## The Brinkman–Rice point of the Emery model at infinite $U_d$

### Premises and conventions

The CuO$_2$ plane is described in the hole picture. Each cell has one copper $d$ orbital at energy $\varepsilon_d$ and two oxygen orbitals $p_x$, $p_y$ at energy $\varepsilon_p$, and the vacuum is the state with filled $d$ and $p$ shells. The premises are:

1. Two holes on one copper site are forbidden ($U_d\to\infty$). Direct oxygen–oxygen hopping and all other interactions are zero.
2. Copper and oxygen neighbours are coupled by an amplitude of magnitude $t\equiv t_{pd}$, with the signs of a $d_{x^2-y^2}$ orbital and $p$ orbitals that point along the bonds.
3. The state is paramagnetic and uniform, at zero temperature.
4. The slave boson and the constraint field are replaced by static, uniform numbers.

Energies are measured from $\varepsilon_d$, so $\varepsilon_d=0$ and $\varepsilon_p=\Delta>0$. The lattice constant is the unit of length in momentum integrals. The number of holes per cell is $n=1+x$, so that $x>0$ is hole doping and $x<0$ is electron doping.

### Slave-boson mean-field energy

A copper site is either empty of holes, represented by a boson $b$, or singly occupied, represented by a fermion $f_\sigma$. The physical operator becomes $d^\dagger_\sigma\to f^\dagger_\sigma b$, with the constraint

$$\sum_\sigma f^\dagger_\sigma f_\sigma+b^\dagger b=1 .$$

In mean-field theory $b\to\sqrt\beta$ with $0\le\beta\le1$, and a Lagrange multiplier $\lambda$ enforces the constraint on average. The multiplier shifts the $f$ level from $0$ to $\lambda$, and the coupling becomes $\sqrt\beta\,t$. Define the renormalised gap

$$D=\Delta-\lambda .$$

The two oxygen neighbours along $x$ enter with opposite signs, which gives a Bloch coupling $2i\sqrt\beta\,t\sin(k_x/2)$. The $y$ direction gives $-2i\sqrt\beta\,t\sin(k_y/2)$. The Bloch matrix in the basis $(f,p_x,p_y)$ therefore has the characteristic equation

$$(E-\Delta)\left[(E-\lambda)(E-\Delta)-4t^2\beta\gamma_k^2\right]=0,\qquad \gamma_k^2=\sin^2\frac{k_x}{2}+\sin^2\frac{k_y}{2}.$$

One band is nonbonding at $E=\Delta$. The other two are

$$E_\pm=\Delta-\frac D2\pm R_k,\qquad R_k=\sqrt{\frac{D^2}{4}+4t^2\beta\gamma_k^2}.$$

Since $R_k\ge|D|/2$, the band $E_-$ lies at or below the other two. It can hold two holes per cell, so for $|x|<1$ it takes all the holes. Its energy falls as $\gamma_k^2$ grows, so the occupied region is the part of the zone with the largest $\gamma_k^2$. Write

$$\langle g\rangle_x=\int_{\rm occ}\frac{d^2k}{(2\pi)^2}\,g(\mathbf k),\qquad \langle1\rangle_x=\frac{1+x}{2}.$$

With both spins and the constraint term $\lambda(\beta-1)$, the energy per cell is

$$F=2\langle E_-\rangle_x+(\Delta-D)(\beta-1)
=\Delta(x+\beta)+\frac{1-x}{2}D-\beta D-2\langle R_k\rangle_x .$$

For fixed $\beta$ the constraint is the condition $\partial F/\partial D=0$. Because $R_k$ is a convex function of $D$, $F$ is concave in $D$, and the constraint selects its maximum. The mean-field energy is thus

$$\mathcal E(x)=\min_\beta E(\beta,x),\qquad E(\beta,x)=\max_D F .$$

### A bound that becomes sharp at small $\beta$

For $D>0$,

$$R_k\le\frac D2+\frac{4t^2\beta\gamma_k^2}{D},$$

because the square of the right side exceeds $R_k^2$ by $(4t^2\beta\gamma_k^2/D)^2$. Let $m(x)=\langle\gamma_k^2\rangle_x$ and $W(x)^2=32t^2m(x)$. Inserting the bound in $F$ gives

$$F\ge(\Delta-D)(x+\beta)-\frac{W^2\beta}{4D}.$$

For $\beta>0$ and $x+\beta>0$ the right side is largest at

$$D=\frac W2\sqrt{\frac{\beta}{x+\beta}},$$

and hence

$$E(\beta,x)\ge\Delta(x+\beta)-W\sqrt{\beta(x+\beta)} .\qquad (1)$$

The quantity $x+\beta$ is the number of oxygen holes, since copper carries $1-\beta$ of the $1+x$ holes. It cannot be negative. The end points $\beta=0$ and $x+\beta=0$ follow from (1) as limits.

The next term in the expansion of $R_k$ is $-16t^4\beta^2\gamma_k^4/D^3$. If $\beta\to0$ while $\beta/(x+\beta)$ is fixed, the maximising $D$ stays finite. The correction to $F$ is then of order $\beta^2$, while the curvature of the leading part in $D$ is of order $\beta$. The maximum shifts by an amount of order $\beta$, and its value changes by order $\beta^2$. Concavity makes this local maximum the global one. Relation (1) is therefore an equality up to terms of order $\beta^2$.

### The zone average at one hole per cell

Use $\gamma_k^2=1+u_k$ with $u_k=-(\cos k_x+\cos k_y)/2$. A shift of $\mathbf k$ by $(\pi,\pi)$ reverses $u_k$, so the half-filled band occupies $u_k>0$. In the quadrant $0<k_x,k_y<\pi$ this is $k_y>\pi-k_x$. The four quadrants contribute equally, and

$$\langle u_k\rangle_0=-\frac{1}{2\pi^2}\int_0^\pi dk_x\int_{\pi-k_x}^{\pi}dk_y\,(\cos k_x+\cos k_y)
=-\frac{1}{2\pi^2}\int_0^\pi dk_x\,(k_x\cos k_x-\sin k_x).$$

The two terms of the last integral are $-2$ and $-2$, so $\langle u_k\rangle_0=2/\pi^2$ and

$$m\equiv m(0)=\frac12+\frac{2}{\pi^2}.$$

The mean of $u_k^2$ over the whole zone is $1/4$, and the two halves share it equally. This gives the second moment

$$m_2=\langle\gamma_k^4\rangle_0=\frac12+\frac{4}{\pi^2}+\frac18=\frac58+\frac{4}{\pi^2}.$$

### The metal–insulator point

Set $x=0$ and define $\Delta_c=W(0)$. Then

$$\boxed{\Delta_c=\sqrt{32\,m}\;t=4\sqrt{1+\frac{4}{\pi^2}}\;t_{pd}}$$

with a prefactor of 4.74. Relation (1) becomes

$$E(\beta,0)\ge\beta(\Delta-\Delta_c).$$

At $\beta=0$ the energy is $\max_D(D-|D|)/2=0$. For $\Delta>\Delta_c$ every $\beta>0$ has a higher energy, so the minimum is $\beta=0$. Each copper site then holds one hole, and the band $E_-$ has no dispersion. This is the insulator.

For $\Delta<\Delta_c$, evaluate the second-order term at $D=\Delta_c/2$:

$$E(\beta,0)=\beta(\Delta-\Delta_c)+\frac{256\,t^4m_2}{\Delta_c^3}\beta^2+O(\beta^3)
=\beta(\Delta-\Delta_c)+\frac{m_2\Delta_c}{4m^2}\beta^2+O(\beta^3),$$

where $t^2=\Delta_c^2/(32m)$ was used. The energy is negative at small $\beta$, so the boson condenses and the state is a metal.

The transition is continuous. At $\Delta=\Delta_c$ the bound on $R_k$ is strict for $\beta>0$, so $F(\beta,D=\Delta_c/2)>0$ there. On any interval $\eta\le\beta\le1$ with $\eta>0$ this function has a positive minimum, which stays positive for $\Delta$ slightly below $\Delta_c$. The minimising $\beta$ thus lies below $\eta$, and it tends to zero at $\Delta_c$. Minimising the expansion yields

$$\beta=\frac{2m^2}{m_2}\left(1-\frac{\Delta}{\Delta_c}\right)+\dots,\qquad (2)$$

with a coefficient $2m^2/m_2$ of 0.958. At small $\beta$ the occupied band is $E_-\simeq\Delta-D-4t^2\beta\gamma_k^2/D$. Since $\gamma_k^2$ runs from 0 to 2 and $D\to\Delta_c/2$, its width is $16t^2\beta/\Delta_c$. The width vanishes linearly in $\Delta_c-\Delta$, which is the Brinkman–Rice behaviour.

### Chemical potential jump beyond the point

Let $\Delta>\Delta_c$ and add a small doping $x$ of either sign. With $y=\beta+x/2$, the right side of (1) is

$$\Delta\left(y+\frac x2\right)-W\sqrt{y^2-\frac{x^2}{4}},\qquad y\ge\frac{|x|}{2}.$$

This is convex in $y$. For $\Delta>W$ its stationary point obeys $\Delta\sqrt{y^2-x^2/4}=Wy$, so that

$$y=\frac{\Delta|x|}{2\sqrt{\Delta^2-W^2}},\qquad
\sqrt{y^2-\frac{x^2}{4}}=\frac{W|x|}{2\sqrt{\Delta^2-W^2}} .$$

The minimum value is $\frac12\left(\Delta x+|x|\sqrt{\Delta^2-W^2}\right)$. The occupied area changes by $|x|/2$ and $\gamma_k^2\le2$, hence $|m(x)-m|\le|x|$ and $W(x)\to\Delta_c$. The minimising $\beta$ is proportional to $|x|$, where (1) is an equality up to order $x^2$. The lower bound is therefore reached to first order:

$$\mathcal E(x)=\frac12\left(\Delta x+S|x|\right)+O(x^2),\qquad S=\sqrt{\Delta^2-\Delta_c^2}.$$

The one-sided derivatives at $x=0$ are the hole chemical potentials,

$$\mu(0^\pm)=\frac{\Delta\pm S}{2},$$

and their difference is

$$\boxed{\mu(0^+)-\mu(0^-)=\sqrt{\Delta^2-\Delta_c^2}} .$$

The renormalised gap follows from the maximising $D$. As $x\to0^\pm$,

$$\frac{\beta}{x+\beta}\to\frac{\Delta\mp S}{\Delta\pm S}=\frac{(\Delta\mp S)^2}{\Delta_c^2},
\qquad D\to\frac{\Delta\mp S}{2}.$$

These are the two roots of

$$D(\Delta-D)=\frac{\Delta_c^2}{4}.$$

Hole doping selects the smaller root and electron doping the larger one. In both cases $\mu=\Delta-D=\lambda$: the chemical potential sits at the renormalised copper level, whose band width vanishes with $\beta$.

The roots also bound the insulator at $x=0$. There, for $D>0$, the slope of $F$ at $\beta=0$ is $\Delta-D-\Delta_c^2/(4D)$. It is non-negative when $D$ lies between the roots, so the uncondensed state admits this whole interval of $\lambda$. The interval closes at $\Delta=\Delta_c$, where both roots equal $\Delta_c/2$.

The edge of the insulator has its lowest point at $\mu=\Delta_c/2$, $\Delta=\Delta_c$, in the plot of the bare gap against the chemical potential for $x\to0^\pm$, with both energies measured in units of $\Delta_c$. From there the left branch gives $\mu(0^-)$ for electron doping and the right branch $\mu(0^+)$ for hole doping, and their horizontal separation at a given $\Delta$ is the jump $\sqrt{\Delta^2-\Delta_c^2}$. With growing $\Delta$ the right branch approaches the bare oxygen level, while the left one approaches the bare copper level at $\mu=0$.

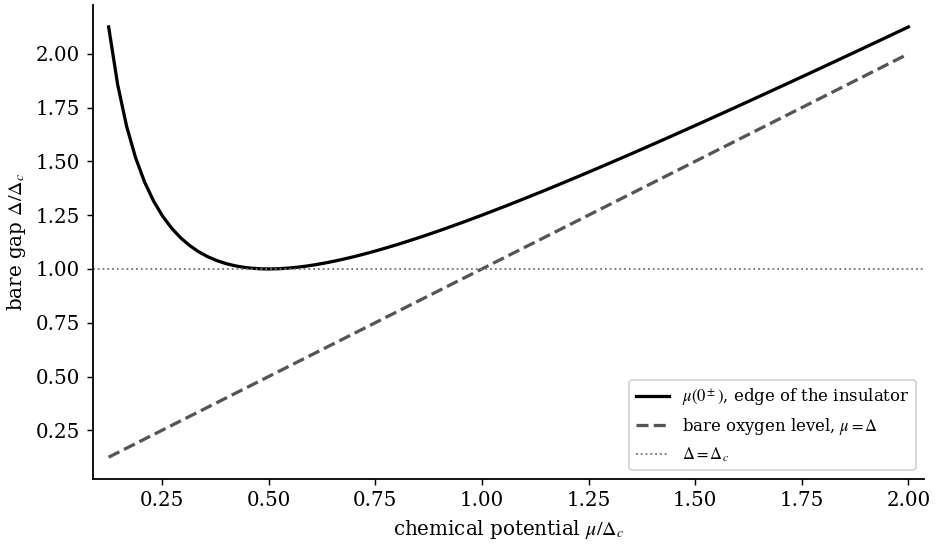

### Numerical illustration: a model CuO$_2$ plane under pressure

Let the copper–oxygen distance be $d$ and let $t_{pd}\propto d^{-7/2}$. The model plane has an assumed zero-pressure hopping $t_0=$ 1.2 eV and an assumed, pressure-independent $\Delta=$ 6.0 eV. Its bond compressibility $\kappa=-d^{-1}\,\partial d/\partial P$ is an assumed constant, 0.002 $\mathrm{GPa}^{-1}$. Integration gives $d=d_0e^{-\kappa P}$, and therefore

$$\Delta_c(P)=4\sqrt{1+\frac{4}{\pi^2}}\;t_0\,e^{7\kappa P/2}.$$

At zero pressure $\Delta_c$ is 5.69 eV. This is below $\Delta$, so the model plane is insulating. The roots for $D$ are 2.05 eV on the hole-doped side and 3.95 eV on the electron-doped side, and the chemical potential jump is 1.90 eV. At 4 GPa, $\Delta_c$ has risen to 5.85 eV and the jump has fallen to 1.33 eV.

The jump closes when $\Delta_c(P_c)=\Delta$:

$$P_c=\frac{2}{7\kappa}\ln\frac{\Delta}{\Delta_c(0)},\qquad
\frac{d_c}{d_0}=\left(\frac{\Delta_c(0)}{\Delta}\right)^{2/7}.$$

This gives $P_c=$ 7.57 GPa, at which the bond is shorter by 1.50 percent. At 10 GPa the model plane is metallic, and the leading term of (2) gives a boson weight $\beta$ of 0.0161.